\section{Purity and energy spread under an uncompensated pulsed bias}

An insulating wafer carries no steady current. Over one period of a repeating bias the positive charge brought by ions must therefore be removed by electrons. If electrons are repelled while the ions are accelerated, each period needs a reset interval that admits them. Ions affected by this interval miss the intended energy. Long periods dilute these ions, but they also give the wafer surface more time to charge. The result below joins the two effects in a lower bound on the energy spread.

\subsection{Model and conventions}

The ions are singly charged, with charge \(e>0\). The ion current density \(J>0\) is counted toward the wafer, and all capacitances are per unit area. The period is \(T\). In each period the low-energy ions land during a window of length \(w\), where
\begin{equation}
 w\ge t_r .
\end{equation}
The reset requirement thus sets the smallest window, \(t_r\). All other ions form the main group and land during the remaining time \(T-w>0\). The low-energy fraction \(f\) is the number of low-energy ions divided by the number of all ions landing in a period. The purity requirement is
\begin{equation}
 f\le\eta,\qquad 0<\eta<1 .
\end{equation}
The spread \(\Delta E\) is the largest minus the smallest impact energy within the main group. The low-energy ions do not enter \(\Delta E\).

During the flat phase the electrode potential \(V_b\) and the plasma potential \(V_p\) are constant. The wafer surface has potential \(V_s\). It is coupled to the electrode by the capacitance \(C_w\) and to the plasma by the sheath capacitance \(C_p\), both taken as constant. Its charge density is
\begin{equation}
 \sigma=C_w(V_s-V_b)+C_p(V_s-V_p).
\end{equation}
With \(V_b\) and \(V_p\) fixed, a change of surface charge gives
\begin{equation}
 \delta V_s=\frac{\delta\sigma}{C},\qquad C=C_w+C_p .
 \label{eq:cap}
\end{equation}
The sheath drop is \(u=V_p-V_s>0\). Positive charge on the surface raises \(V_s\) and lowers \(u\). In the flat phase the ions are the sole carriers of charge to the surface: electron arrival, secondary emission and leakage are excluded. Ion motion is collisionless, and all ions enter the sheath with the same energy \(E_s\).

An ion needs time to cross the sheath, so its impact energy need not equal the drop at the moment of landing. The first derivation describes this by a constant time delay, the second by a constant number of ions ahead. In both, the drop that sets the energy of a main-group ion is one that occurs within the flat phase.

The result to be proved is
\begin{equation}
 \boxed{\Delta E\ge \frac{eJt_r}{C}\,\frac{1-\eta}{\eta}} .
 \label{eq:bound}
\end{equation}

\subsection{First derivation: charging in time and choice of period}

Let \(J\) be constant throughout the period. In the flat phase charge conservation reads \(d\sigma/dt=J\). Equation~\eqref{eq:cap} then gives
\begin{equation}
 \frac{du}{dt}=-\frac{dV_s}{dt}=-\frac{J}{C}.
 \label{eq:drift}
\end{equation}
Let an ion landing at time \(t\) have the energy
\begin{equation}
 E(t)=E_s+e\,u(t-\delta),
\end{equation}
with the same delay \(\delta\ge0\) for every main-group ion. If the main group lands from \(t_1\) to \(t_1+T-w\), integration of Eq.~\eqref{eq:drift} gives
\begin{equation}
 E(t_1)-E(t_1+T-w)
 =e\int_{t_1-\delta}^{t_1+T-w-\delta}\frac{J}{C}\,dt
 =\frac{eJ(T-w)}{C}.
\end{equation}
The energy decreases monotonically, so this difference is the full spread:
\begin{equation}
 \Delta E=\frac{eJ(T-w)}{C}.
 \label{eq:spreadtime}
\end{equation}
The constant delay shifts both limits of the integral equally and cancels.

At constant \(J\), equal times deliver equal numbers of ions. The low-energy fraction is therefore
\begin{equation}
 f=\frac{Jw/e}{JT/e}=\frac{w}{T}.
\end{equation}
The condition \(f\le\eta\) requires \(T\ge w/\eta\). At fixed \(w\), Eq.~\eqref{eq:spreadtime} increases with \(T\), so its smallest value lies at \(T=w/\eta\):
\begin{equation}
 \Delta E\ge\frac{eJ}{C}\left(\frac{w}{\eta}-w\right)
 =\frac{eJw}{C}\,\frac{1-\eta}{\eta}.
\end{equation}
The right-hand side increases with \(w\), and \(w\ge t_r\). Replacing \(w\) by \(t_r\) proves Eq.~\eqref{eq:bound}. Equality holds for
\begin{equation}
 w=t_r,\qquad T=\frac{t_r}{\eta}.
 \label{eq:optimum}
\end{equation}

\subsection{Second derivation: a ladder of ion energies}

This derivation counts ions and does not integrate over the flat phase. Consider a wafer area \(A\), and let the charge of each landed ion spread uniformly over it. One ion changes the surface charge density by \(e/A\). By Eq.~\eqref{eq:cap} it lowers the sheath drop by \(e/(CA)\), and hence lowers the energy associated with that drop by
\begin{equation}
 \varepsilon=\frac{e^2}{CA}.
\end{equation}

Number the main-group ions \(k=0,1,\ldots,N-1\) in order of landing. Let the energy of each be set by the drop present when \(m\) ions ahead of it have still to land, with the same \(m\) for every ion. From one ion to the next, the surface charge that sets the energy then grows by the charge of one ion. The impact energies form a ladder,
\begin{equation}
 E_k=E_0-k\varepsilon .
\end{equation}
Its first and last rungs give
\begin{equation}
 \Delta E=(N-1)\frac{e^2}{CA}.
 \label{eq:ladder}
\end{equation}

Let \(N_l\) be the number of low-energy ions landing on \(A\) in the same period. The purity requirement is
\begin{equation}
 \frac{N_l}{N_l+N}\le\eta .
\end{equation}
Multiplication by the positive denominator and rearrangement give
\begin{equation}
 N\ge N_l\,\frac{1-\eta}{\eta}.
\end{equation}
With current density \(J\) during the low-energy window,
\begin{equation}
 N_l=\frac{JwA}{e}\ge\frac{Jt_rA}{e}.
\end{equation}
Inserting these two inequalities into Eq.~\eqref{eq:ladder} yields
\begin{equation}
 \Delta E\ge\frac{e^2}{CA}
 \left(\frac{Jt_rA}{e}\,\frac{1-\eta}{\eta}-1\right)
 =\frac{eJt_r}{C}\,\frac{1-\eta}{\eta}-\frac{e^2}{CA}.
\end{equation}
The last term is the width of one rung. It vanishes as \(A\to\infty\) at fixed \(J\) and \(C\), and Eq.~\eqref{eq:bound} follows.

The ladder shows why the bound contains the current during the reset. The number of main-group ions per area that fit into a spread \(\Delta E\) is \(C\Delta E/e^2\) in the large-area limit, whatever the rate at which they land. The current during the reset fixes how many low-energy ions they must dilute.

\subsection{Consequences}

Solving Eq.~\eqref{eq:bound} for \(\eta\) gives the smallest low-energy fraction compatible with a permitted spread \(\Delta E\):
\begin{equation}
 \eta_{\min}=\left(1+\frac{C\Delta E}{eJt_r}\right)^{-1}.
 \label{eq:inverse}
\end{equation}
At fixed \(\eta\), halving \(t_r\) or doubling \(C\) halves the bound.

For constant \(J\), the main-group energies are uniformly distributed over the width \(\Delta E\), because equal times deliver equal numbers of ions and the energy falls linearly. Their variance is
\begin{equation}
 \frac{1}{\Delta E}\int_0^{\Delta E}
 \left(\epsilon-\frac{\Delta E}{2}\right)^2d\epsilon
 =\frac{(\Delta E)^2}{12}.
\end{equation}
The standard deviation is thus \(\Delta E/\sqrt{12}\), and it obeys the bound divided by \(\sqrt{12}\).

Mixing long and short periods does not evade the bound. Let period \(i\) have length \(T_i\) and window \(w_i\ge t_r\), with the same constant \(J\) throughout, and let the purity condition apply to a sequence of periods:
\begin{equation}
 \sum_i w_i\le\eta\sum_i T_i .
\end{equation}
If every period had \(w_i>\eta T_i\), summation would contradict this condition. At least one period therefore has \(w_i\le\eta T_i\), and its main group alone has a spread no smaller than the bound. The spread of all main-group ions together cannot be smaller than that.

The word ``uncompensated'' refers to the constant electrode potential. If \(V_b\) varies during the flat phase, differentiation of the surface-charge relation gives
\begin{equation}
 \frac{dV_s}{dt}=\frac{J+C_w\,dV_b/dt}{C}.
\end{equation}
The ramp \(dV_b/dt=-J/C_w\) makes \(V_s\) constant. It removes the charging drift on which the bound rests.

\subsection{Xenon ions on a fused-silica wafer}

Consider Xe\(^+\) ions of mass 131.293 amu, a low-energy window \(t_r=\) 300 ns, a current density \(J=\) 10 A\,m\(^{-2}\) and a permitted fraction \(\eta=\) 0.2. The fused-silica wafer is represented by a uniform dielectric slab in contact with the electrode, with an assumed relative permittivity \(\kappa=\) 4 and an assumed thickness \(d=\) 100 \(\mu\)m. The assumed sheath drop at the start of the flat phase is \(U_0=\) 200 V. The numbers below belong to this model.

The sheath width is estimated from Child's law for a planar, collisionless, electron-free sheath entered at zero speed, so that \(E_s=0\). With ion mass \(M\) and \(v_0=\sqrt{2eU_0/M}\),
\begin{equation}
 J=\frac{4}{9}\,\frac{\varepsilon_0v_0U_0}{s^2},\qquad
 s=\frac{2}{3}\sqrt{\frac{\varepsilon_0v_0U_0}{J}} .
\end{equation}
This gives \(s=\) 1.16 mm. At distance \(x\) from the sheath edge the ion speed is \(v_0(x/s)^{2/3}\), so the transit time is
\begin{equation}
 \tau=\int_0^s\frac{dx}{v_0(x/s)^{2/3}}=\frac{3s}{v_0}.
\end{equation}
Its value is 203 ns, which is shorter than \(t_r\). Ions in flight when the bias switches are assigned to the low-energy group. The window then runs from the start of the electrical reset until one transit time after its end. This leaves \(t_r-\tau=\) 96.7 ns for the electrical reset itself.

The delay can be estimated by holding the shape of the potential profile fixed while the drop drifts linearly. An ion then gains energy according to the drop at each stage of its flight. At time \(t'\) after entry it has passed the fraction \((t'/\tau)^4\) of the drop. To first order in \(J/C\), the delay is the average time left before landing, weighted by the drop passed:
\begin{equation}
 \delta=\int_0^\tau(\tau-t')\,\frac{4t'^3}{\tau^4}\,dt'=\frac{\tau}{5}.
\end{equation}
At this order \(\delta\) is the same for all main-group ions, as the first derivation requires.

The model assigns the sheath the constant capacitance \(C_p=\varepsilon_0/s\). With \(C_w=\kappa\varepsilon_0/d\), the total is
\begin{equation}
 C=\frac{\kappa\varepsilon_0}{d}+\frac{\varepsilon_0}{s},
\end{equation}
or 3.62 × 10⁻⁷ F\,m\(^{-2}\). The energy scale \(eJt_r/C\) is 8.29 eV. Equation~\eqref{eq:bound} then requires
\begin{equation}
 \Delta E\ge \text{33.2 eV}.
\end{equation}
The corresponding lower bound on the standard deviation is 9.57 eV. Equality requires the period \(t_r/\eta=\) 1500 ns, or a repetition frequency of 667 kHz.

For the same \(C\), \(J\) and \(t_r\), other permitted fractions give the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
\(\eta\) & \(t_r/\eta\) (ns) & Smallest \(\Delta E\) (eV)\\
\hline
0.1 & 3000 & 74.6\\
0.2 & 1500 & 33.2\\
0.4 & 750 & 12.4\\
\hline
\end{tabular}
\end{center}

Conversely, if the permitted spread is 10 eV, Eq.~\eqref{eq:inverse} gives a smallest low-energy fraction of 0.453. By the same equation, at constant electrode and plasma potentials a smaller fraction at this spread requires a smaller \(Jt_r/C\).

The inversion of Eq.~\eqref{eq:bound} into Eq.~\eqref{eq:inverse} can be read from a plot of the smallest \(\Delta E\) against \(\eta\), with \(J=\) 10 A\,m\(^{-2}\), \(t_r=\) 300 ns and \(C=\) 3.62 × 10⁻⁷ F\,m\(^{-2}\) held fixed. The curve meets the permitted spread of 10 eV at \(\eta_{\min}=\) 0.453. Toward smaller fractions it rises ever more steeply, so each further gain in purity costs more energy spread.

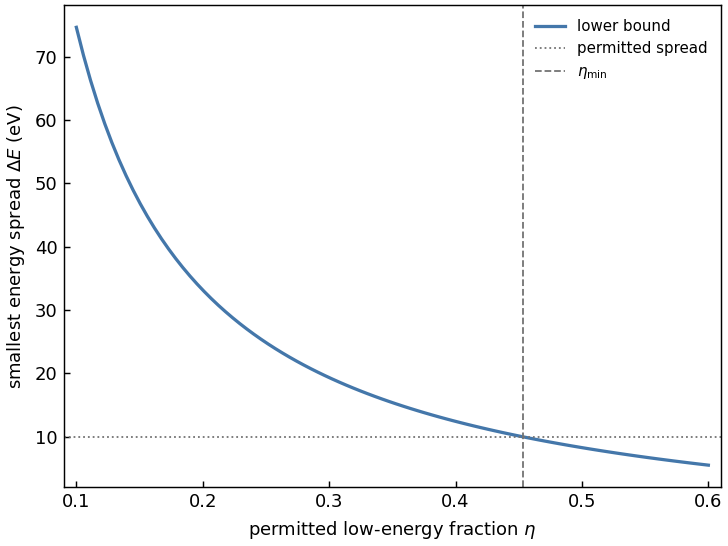

\subsection{What each derivation assumes}

Both derivations assume singly charged ions with a common entry energy, collisionless motion, a constant capacitance \(C\), and constant electrode and plasma potentials in the flat phase. Both exclude every other current to the surface during that phase. Both also require at least \(t_r\) of low-energy ion arrival in each period.

The first derivation further assumes a constant ion current density throughout the period and a constant time delay \(\delta\). It treats the surface charge as continuous. From these premises it obtains the linear energy drift, the uniform energy distribution and the period at which the bound is reached.

The second derivation assumes the current density \(J\) during the low-energy window alone. The arrival rate in the flat phase may vary, provided that the number \(m\) of ions ahead stays the same for every main-group ion. It also assumes that each ion's charge spreads uniformly over the area \(A\), and it takes the large-area limit. When \(J\) is constant throughout the period, the two descriptions of the transit agree through \(m=J\delta A/e\), with the discreteness of single ions disappearing in that limit.